# Zero-crossing counts of three model line edges under detection noise

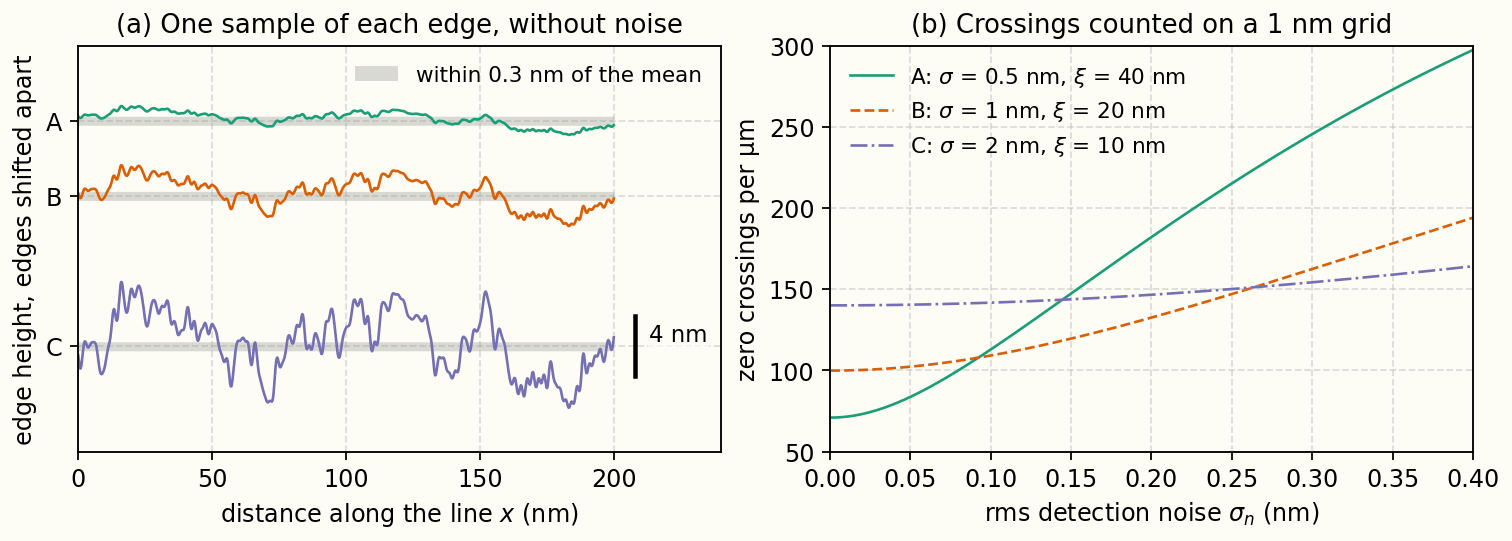

**Figure 1.** Gaussian model edges with exponential height autocorrelation, rms height $\sigma$ and correlation length $\xi$. (a) One noise-free sample of each edge, built from 100 cosine modes with phases common to all three; the 4 nm bar applies to every trace. (b) Expected density of sign changes between neighbouring heights on a grid of spacing $a=1$ nm, without blur. The detection noise, of rms $\sigma_n$, is independent at each grid point.

None of the three edges gives the lowest crossing count at every noise level (Fig. 1b). Edge A, with the longest correlation length, is lowest on the left, B takes over at intermediate noise, and C is lowest from the B–C intersection to the right-hand end of the plot. By then the noise-free ranking has been fully reversed, although C has four times the rms height of A. The traces show why: A lingers within the grey band, where noise of a few tenths of a nanometre can readily change the sign of a height, whereas C makes larger excursions beyond it.

The changes of order reflect two contributions to the count $\nu$. For $a\ll\xi$ and $\sigma_n\ll\sigma$,

$$
(\pi a\nu)^2\approx 2\left(\frac{a}{\xi}+\frac{\sigma_n^2}{\sigma^2}\right).
$$

A long $\xi$ suppresses the first term and a large $\sigma$ the second. Equating A and B gives $0.025+4\sigma_n^2=0.05+\sigma_n^2$, with $\sigma_n$ in nm, hence $\sigma_n\approx0.09$ nm, in agreement with the first intersection of their curves. At fixed $\sigma$ and $\xi$, this balance point scales as $\sqrt a$: a 0.25 nm grid would halve the noise at which B overtakes A, provided that the noise keeps its rms and independence. A ranking by crossing count therefore depends on both the grid and the noise, even when these are identical for all edges.